\section{Dead time and maximum rate of a silicon drift detector}

A silicon drift detector viewing the X-ray fluorescence of a film is modelled here, together with its pulse processor, as a counter with one fixed dead time $\tau$. The photons that produce a pulse, whatever their energy, arrive as a stationary Poisson process of true rate $n$. The mean rate of recorded events is $m$. The inverse problem is to find $\tau$ and $n$ from recorded counts.

\subsection*{The two dead-time laws}

In a \emph{non-paralysable} counter each recorded event blocks the counter for a time $\tau$, and arrivals during that time have no effect. A Poisson process has no memory, so the wait from the end of the dead period to the next arrival is exponential, with mean and standard deviation $1/n$. The mean interval between recorded events is $\tau+1/n$, and
\begin{equation}
m=\frac{n}{1+n\tau}. \label{eq:nonpar}
\end{equation}
Since $dm/dn=(1+n\tau)^{-2}>0$, this rate rises monotonically towards $1/\tau$.

In a \emph{paralysable} counter every arrival, recorded or not, starts the dead period anew. An arrival is recorded if the preceding interval $\tau$ contains no other arrival, and is lost otherwise. The empty interval has probability $e^{-n\tau}$, so
\begin{equation}
m=n\,e^{-n\tau}. \label{eq:par}
\end{equation}
The slope $dm/dn=(1-n\tau)e^{-n\tau}$ changes from positive to negative at $n=1/\tau$, where the recorded rate has its maximum
\begin{equation}
m_{\max}=\frac{1}{e\tau}. \label{eq:max}
\end{equation}

\subsection*{The problem}

The following counts were made up for this exercise. A reference film is irradiated at five relative incident fluxes $x_i$, taken to be free of error. The true rate is proportional to the flux, $n_i=ax_i$, with $a$ unknown. Each count $M_i$ is collected in an independent run of clock time $T=1$~s, with the counter in its stationary state.
\begin{center}
\begin{tabular}{lccccc}
\hline
$i$ & 1 & 2 & 3 & 4 & 5 \\
\hline
$x_i$ & 0.1 & 0.2 & 0.4 & 0.7 & 1.0 \\
$M_i$ & 68305 & 115885 & 168804 & 182473 & 161565 \\
\hline
\end{tabular}
\end{center}
In two further independent runs of the same length, a second film gives $M_A=179210$ at $x=1$ and $M_B=167105$ at $x=1/2$.

Decide which law the counter obeys. Find $\tau$, $a$, the maximum recorded rate and the true rate of the second film at $x=1$, each with its standard deviation. Take $T\gg\tau$ and $mT\gg1$, and propagate errors to first order.

\subsection*{Choice of the law and variance of a count}

The intervals of a non-paralysable counter are independent and have finite variance. By the central limit theorem for renewal processes, the variance of a long count is $mT$ times the squared ratio of the standard deviation of an interval to its mean. This gives $mT(m/n)^2$, which is less than the Poisson value $mT$. Under Eq.~\eqref{eq:nonpar} the difference $M_4-M_5$ would therefore have a negative mean and a standard deviation below the Poisson estimate $\sqrt{M_4+M_5}=587$. The difference found is $+20908$, or 35.6 times that estimate. We reject Eq.~\eqref{eq:nonpar} and proceed with Eq.~\eqref{eq:par}.

In the paralysable counter two recorded events cannot be closer than $\tau$. At a separation $s>\tau$ the conditions for recording them concern disjoint time intervals and are independent, so the joint density of the pair is $m^2$. Counting ordered pairs within the run gives
\begin{equation}
\langle M(M-1)\rangle=2m^2\int_\tau^T (T-s)\,ds=m^2(T-\tau)^2 .
\end{equation}
With $\langle M\rangle=mT$ it follows that
\begin{equation}
\operatorname{Var}M=mT(1-2m\tau)+(m\tau)^2 .
\end{equation}
By Eq.~\eqref{eq:max} the last term is at most $e^{-2}$, while the first is at least $(1-2/e)\,mT$. For $mT\gg1$ we drop the last term, and the relative variance of a count is
\begin{equation}
\frac{\operatorname{Var}M}{\langle M\rangle^2}=\frac{1-2m\tau}{mT}\equiv\frac{1}{w}. \label{eq:w}
\end{equation}

\subsection*{Inference of the dead time}

Taking the logarithm of Eq.~\eqref{eq:par} gives a straight line,
\begin{equation}
y_i\equiv\ln\frac{M_i}{x_i}=\ln(aT)-bx_i+\delta y_i,\qquad b=a\tau ,
\end{equation}
where the errors $\delta y_i=\delta M_i/M_i$ are independent and have variances $1/w_i$. We evaluate the weights $w_i$ from Eq.~\eqref{eq:w} with $m=M_i/T$ and the preliminary dead time 1998~ns given by the line through the first and last points. Errors in the weights multiply the $\delta y_i$ and so affect the estimates in second order.

Let $S=\sum_i w_i$, let $\bar x$ and $\bar y$ be the means weighted with $w_i$, and let $D=\sum_i w_i(x_i-\bar x)^2$. Minimising $\chi^2=\sum_i w_i[y_i-\ln(aT)+bx_i]^2$ gives
\begin{equation}
b=-\frac1D\sum_i w_i(x_i-\bar x)\,y_i,\qquad
a=\frac{e^{\bar y+b\bar x}}{T},\qquad
\tau=\frac ba . \label{eq:fit}
\end{equation}
Both $\bar y$ and $b$ are linear in the $y_i$. Summing the squared coefficients times $1/w_i$ yields $\operatorname{Var}\bar y=1/S$ and $\operatorname{Var}b=1/D$. Their covariance is proportional to $\sum_i w_i(x_i-\bar x)$, which vanishes. Differentiating Eq.~\eqref{eq:fit}, we find
\begin{equation}
\frac{\delta a}{a}=\delta\bar y+\bar x\,\delta b,\qquad
\frac{\delta\tau}{\tau}=-\delta\bar y+\Bigl(\frac1b-\bar x\Bigr)\delta b ,
\end{equation}
and hence the standard deviations $\sigma_a$ and $\sigma_\tau$:
\begin{equation}
\Bigl(\frac{\sigma_a}{a}\Bigr)^2=\frac1S+\frac{\bar x^2}{D},\qquad
\Bigl(\frac{\sigma_\tau}{\tau}\Bigr)^2=\frac1S+\frac{(1/b-\bar x)^2}{D}. \label{eq:sig}
\end{equation}

The data give $\bar x=0.6065$, $\bar y=12.6215\pm0.0007$ and $b=1.5996\pm0.0025$, so that
\begin{equation}
\tau=(2000.9\pm1.4)\ \mathrm{ns},\qquad
a=(799.4\pm1.3)\ \mathrm{ms}^{-1}.
\end{equation}
The minimum of $\chi^2$ is 2.7, against an expectation of 3 for five points and two parameters. The counts were constructed around the assumed model values $\tau=2000$~ns and $a=800\ \mathrm{ms}^{-1}$, and both estimates lie within one standard deviation of these.

By Eq.~\eqref{eq:max} the maximum recorded rate has the same relative error as $\tau$:
\begin{equation}
m_{\max}=(183.85\pm0.13)\ \mathrm{ms}^{-1}.
\end{equation}
It is reached at the true rate $1/\tau=499.8\ \mathrm{ms}^{-1}$, which the reference film delivers at $x=1/b=0.625$. Equation~\eqref{eq:sig} shows that the slope error drops out of $\tau$ when the weighted mean flux $\bar x$ coincides with this peak position. For the present series the slope contributes 0.43\,\% of the variance of $\tau$.

\subsection*{The true rate of the second film}

With $u=n\tau$, and with $m$ estimated by $M/T$, Eq.~\eqref{eq:par} becomes
\begin{equation}
u\,e^{-u}=\frac{M\tau}{T}. \label{eq:inv}
\end{equation}
The left side rises from zero to $1/e$ at $u=1$ and then falls towards zero. A positive right side below $1/e$ therefore admits two roots, one on each side of the peak. For $M_A$ the right side is 0.3586, and the roots are $u_-=0.791$ and $u_+=1.244$.

Halving the flux halves $u$. The two roots thus predict recorded rates $(u_\pm/2\tau)\,e^{-u_\pm/2}$ at $x=1/2$, namely $133.0\ \mathrm{ms}^{-1}$ for $u_-$ and $166.9\ \mathrm{ms}^{-1}$ for $u_+$. The reading $M_B/T=167.1\ \mathrm{ms}^{-1}$ selects $u_+$. The lower root would have underestimated the true rate by 36\,\%.

To carry the errors through the inversion, differentiate $\ln(M/T)=\ln n-n\tau$ and solve for $\delta n$:
\begin{equation}
\frac{\delta n}{n}=\frac{1}{1-u}\Bigl(\frac{\delta M}{M}+u\,\frac{\delta\tau}{\tau}\Bigr). \label{eq:dn}
\end{equation}
The counts of the second film are independent of those that fixed $\tau$, so
\begin{equation}
\frac{\sigma_n}{n}=\frac{1}{|1-u|}\sqrt{\frac1w+u^2\Bigl(\frac{\sigma_\tau}{\tau}\Bigr)^2}, \label{eq:sn}
\end{equation}
with $w$ from Eq.~\eqref{eq:w}. The amplification factor $1/|1-u|$ diverges at the maximum of the recorded rate, where $dm/dn=0$.

For run $A$ this factor is 4.11, and the true rate at $x=1$ is
\begin{equation}
n_A=\frac{u_+}{\tau}=(621.5\pm3.9)\ \mathrm{ms}^{-1}.
\end{equation}
Run $B$ lies below the peak, because $u_+/2<1$. The lower root of Eq.~\eqref{eq:inv} for $M_B$ is $u_B=0.624$, with an amplification factor of 2.66. Scaled to $x=1$, it gives
\begin{equation}
n_B=\frac{2u_B}{\tau}=(623.8\pm2.5)\ \mathrm{ms}^{-1}.
\end{equation}
The two estimates share the error $\delta\tau$. Forming $\delta n_B-\delta n_A$ from Eq.~\eqref{eq:dn} before squaring gives a standard deviation of $5.0\ \mathrm{ms}^{-1}$ for their difference, so the actual difference of $2.3\ \mathrm{ms}^{-1}$ is within one standard deviation. Although run $B$ records fewer counts, it determines the true rate more precisely, because it lies farther from the peak and its smaller $u$ gives less weight to the error of $\tau$ in Eq.~\eqref{eq:sn}.

The true rate $n$ is varied in the figure, which shows the recorded rate under both laws at the fitted $\tau=2000.9$~ns, with the reference counts placed at $n_i=ax_i$ and runs $B$ and $A$ at $n_B/2$ and $n_A$. The non-paralysable rate rises monotonically, whereas the reference counts follow the paralysable curve through its maximum at $1/\tau=499.8\ \mathrm{ms}^{-1}$. The level $M_A/T$ cuts this curve on both sides of the peak, and run $A$ lies at the upper crossing, where the curve is flatter than at run $B$ and the inversion amplifies errors more.

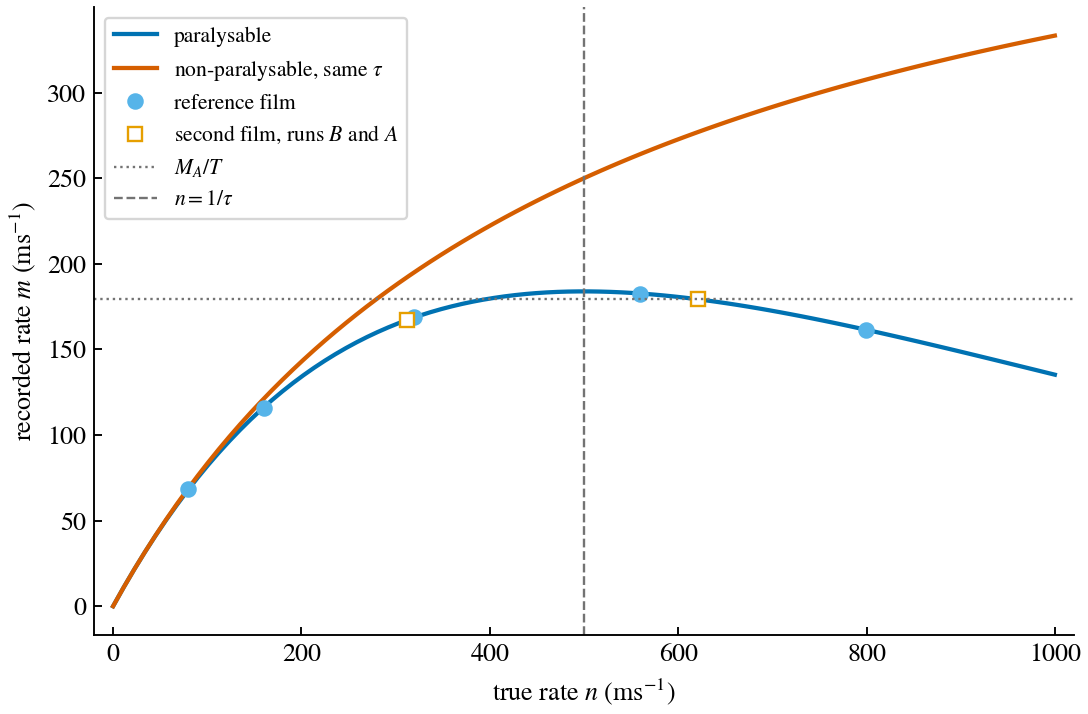

